# Channel parameters from one operating point: monolayer MoS₂ on Al₂O₃

## Problem

An n-type monolayer MoS₂ transistor has a 30 nm Al₂O₃ gate oxide, width $W=$ 10 µm, length $L=$ 5 µm and temperature $T=$ 300 K. The source is the voltage reference. The operating point is $V_G=$ 0.70 V, $V_D=$ 0.150 V.

The readings below are made for this exercise and rounded as data are. Here $g_m=\partial I_D/\partial V_G$ at fixed $V_D$, and $g_d=\partial I_D/\partial V_D$ at fixed $V_G$. The capacitance $C_p$ belongs to a square metal–oxide–metal pad of side 100 µm with the same oxide.

| Reading | Value | Standard error |
|---|---|---|
| $I_D$ | 374 nA | 2 nA |
| $g_m$ | 1.84 µA/V | 0.01 µA/V |
| $g_d$ | 1.59 µA/V | 0.01 µA/V |
| $C_p$ | 23.6 pF | 0.2 pF |

Find the mobility $\mu$, the reference voltage $V_0$ and the relative permittivity of the oxide, with standard errors for $\mu$ and $V_0$.

## Model

Premises: steady state, gradual channel, constant $\mu$, Boltzmann statistics, no traps, no doping, no gate leakage, no contact resistance. The field on the channel side away from the gate is zero.

Let $\varphi=kT/q$ with $q>0$, and let $Q>0$ be the magnitude of the electron charge per area. The band edge is $-q\psi$ and the electron quasi-Fermi level is $-qV$, with $V=0$ at the source and $V=V_D$ at the drain. With an effective density of states $N$ (assumed: 10¹³ cm⁻²),

$$Q=qN\,e^{(\psi-V)/\varphi},\qquad V_G-V_b-\psi=Q/C_i .$$

The constant $V_b$ contains the gate work function. Eliminating $\psi$ gives

$$V_G-V_0-V=\frac{Q}{C_i}+\varphi\ln\frac{Q}{Q_0},\qquad V_0=V_b+\varphi\ln\frac{Q_0}{qN}.$$

Changing $Q_0$ shifts $V_0$, so a convention is needed: $Q_0=C_i\varphi$.

**Current.** Take $x$ from source to drain and $I_D>0$ into the drain. The Einstein relation $D=\mu\varphi$ gives

$$I_D=\mu W\left(Q\frac{d\psi}{dx}-\varphi\frac{dQ}{dx}\right)=\mu WQ\frac{dV}{dx}.$$

At fixed $V_G$, $dV=-(1/C_i+\varphi/Q)\,dQ$. Integrating over the channel, with $\beta=\mu W/L$,

$$I_D=\beta\int_{Q_D}^{Q_S}\left(\frac{Q}{C_i}+\varphi\right)dQ
=\beta\left[\frac{Q_S^2-Q_D^2}{2C_i}+\varphi(Q_S-Q_D)\right].$$

Three limits follow:

- Subthreshold, $Q_S,Q_D\ll C_i\varphi$: $I_D\to\beta\varphi Q_0e^{(V_G-V_0)/\varphi}(1-e^{-V_D/\varphi})$.
- Linear, $V_D\to0$: $I_D\to\beta Q_SV_D$.
- Saturated, $V_D\to\infty$: $Q_D\to0$ and $I_D\to\beta(Q_S^2/2C_i+\varphi Q_S)$.

## Inversion

At either end, $\partial Q/\partial V_G=(1/C_i+\varphi/Q)^{-1}$. This cancels the integrand factor $Q/C_i+\varphi$ except for one power of $Q$:

$$g_m=\beta(Q_S-Q_D),\qquad g_d=\beta Q_D .$$

Hence $Q_S=(g_m+g_d)/\beta$ and $Q_D=g_d/\beta$. Inserting both into the current,

$$I_D-\varphi g_m=\frac{g_m(g_m+2g_d)}{2\beta C_i}
\;\Rightarrow\;
\mu=\frac{L}{W}\,\frac{g_m(g_m+2g_d)}{2C_i(I_D-\varphi g_m)} .$$

The source charge, expressed as a voltage, is

$$U=\frac{Q_S}{C_i}=\frac{2(g_m+g_d)(I_D-\varphi g_m)}{g_m(g_m+2g_d)},\qquad
V_0=V_G-U-\varphi\ln\frac{U}{\varphi}.$$

$C_i$ has dropped out of $V_0$. The transistor readings give $V_0$ and the product $\mu C_i$; the pad separates $\mu$ from $C_i$.

**Numbers.**

- Neglecting fringe fields, the pad gives $C_i=$ 0.236 µF/cm² and relative permittivity 8.00.
- $\varphi=$ 25.9 mV and $\varphi g_m=$ 47.6 nA.
- $U=$ 242 mV.
- $\mu=$ 30.0 cm²/(V s).
- $V_0=$ 399.7 mV.

The term $\varphi g_m$ is the diffusion current averaged over the channel. Dropping it from the denominator would lower $\mu$ by the fraction $\varphi g_m/I_D$, here 12.7 %.

The plot below shows the model current and its channel-averaged drift and diffusion parts against $V_G$, with $V_D=$ 0.150 V, $T=$ 300 K and the extracted $\mu$ and $V_0$ held fixed. Diffusion carries most of the current at low $V_G$, and drift takes over slightly above $V_0$. The operating point lies on the drift side, where the diffusion part is smaller but still not negligible.

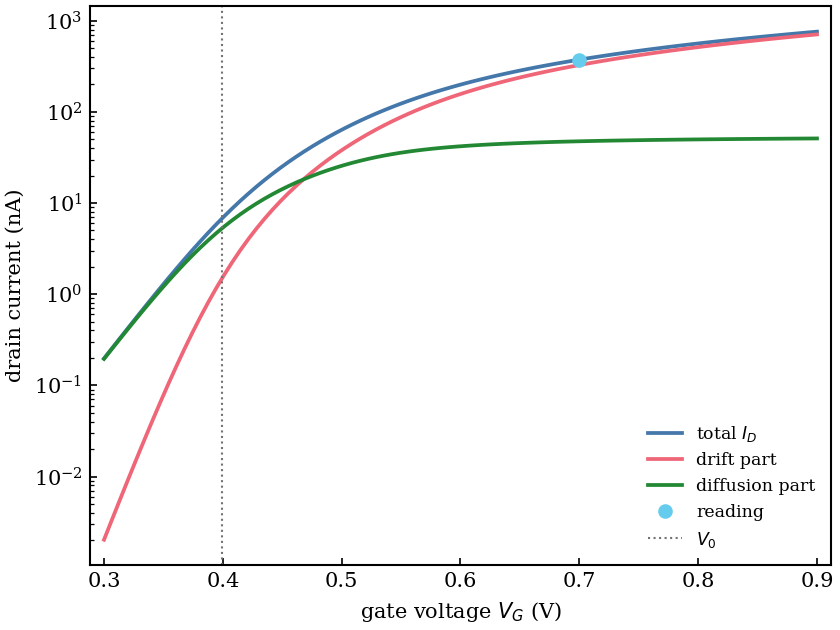

## Redundancy check

The applied $V_D$ has not entered the inversion. Subtracting the charge–voltage relation at the two ends predicts it:

$$V_D^{\rm pred}=\frac{Q_S-Q_D}{C_i}+\varphi\ln\frac{Q_S}{Q_D}
=P+\varphi\ln\left(1+\frac{g_m}{g_d}\right),\qquad
P=\frac{2(I_D-\varphi g_m)}{g_m+2g_d}.$$

The readings give 149.9 mV, against the applied 150.0 mV.

## Error propagation

Take the reading errors as independent and small, and $W$, $L$, $T$, the pad side and the applied voltages as exact. Define

$$s=\frac{\varphi g_m}{I_D-\varphi g_m},\quad
a=\frac{g_m}{g_m+2g_d},\quad
b=\frac{g_m}{g_m+g_d}.$$

With $\delta_I=\delta I_D/I_D$, and $\delta_m,\delta_d,\delta_C$ the relative errors of $g_m,g_d,C_p$, differentiation gives

$$\frac{\delta\mu}{\mu}=-(1+s)\delta_I+(1+a+s)\delta_m+(1-a)\delta_d-\delta_C,$$

$$\delta V_0=(U+\varphi)\left[-(1+s)\delta_I+(1+a+s-b)\delta_m+(b-a)\delta_d\right],$$

$$\delta V_D^{\rm pred}=P(1+s)\delta_I+[\varphi b-P(s+a)]\delta_m-[\varphi b+P(1-a)]\delta_d .$$

The factor $1+s=I_D/(I_D-\varphi g_m)$ is the amplification caused by subtracting the diffusion term. Magnitudes of the contributions, one standard error each:

| Source | in $\mu$ (%) | in $V_0$ (mV) |
|---|---|---|
| $I_D$ | 0.61 | 1.6 |
| $g_m$ | 0.82 | 1.4 |
| $g_d$ | 0.40 | 0.29 |
| $C_p$ | 0.85 | 0 |

Independent contributions add in quadrature:

$$\mu=\ $$ 30.0 ± 0.4 cm²/(V s),

$$V_0=\ $$ 399.7 ± 2.2 mV.

The standard error of $V_D^{\rm pred}$ is 1.0 mV. The difference from the applied $V_D$ is smaller, so the readings are consistent with the model at this point.

**Shared gain error.** If $I_D$, $g_m$ and $g_d$ all carry the factor $1+\epsilon$, the inversion formulas multiply $\mu$ by $1+\epsilon$ and leave $V_0$ unchanged. Such an error is correlated and is not included in the quadrature sum.

## Check of the nondegenerate premise

For a parabolic two-dimensional band, Fermi statistics give $n=N\ln(1+e^{(\psi-V)/\varphi})$. At equal $r=n/N$, the required $\psi-V$ exceeds the Boltzmann value by

$$\Delta=\varphi\ln\frac{e^r-1}{r}.$$

Since $(e^r-1)/r=\int_0^1e^{rt}dt$ grows with $r$, $\Delta$ is largest at the source. There $n=Q_S/q=$ 3.57 × 10¹¹ cm⁻², and with the assumed $N$, $\Delta=$ 0.46 mV. This is below the standard error of $V_0$.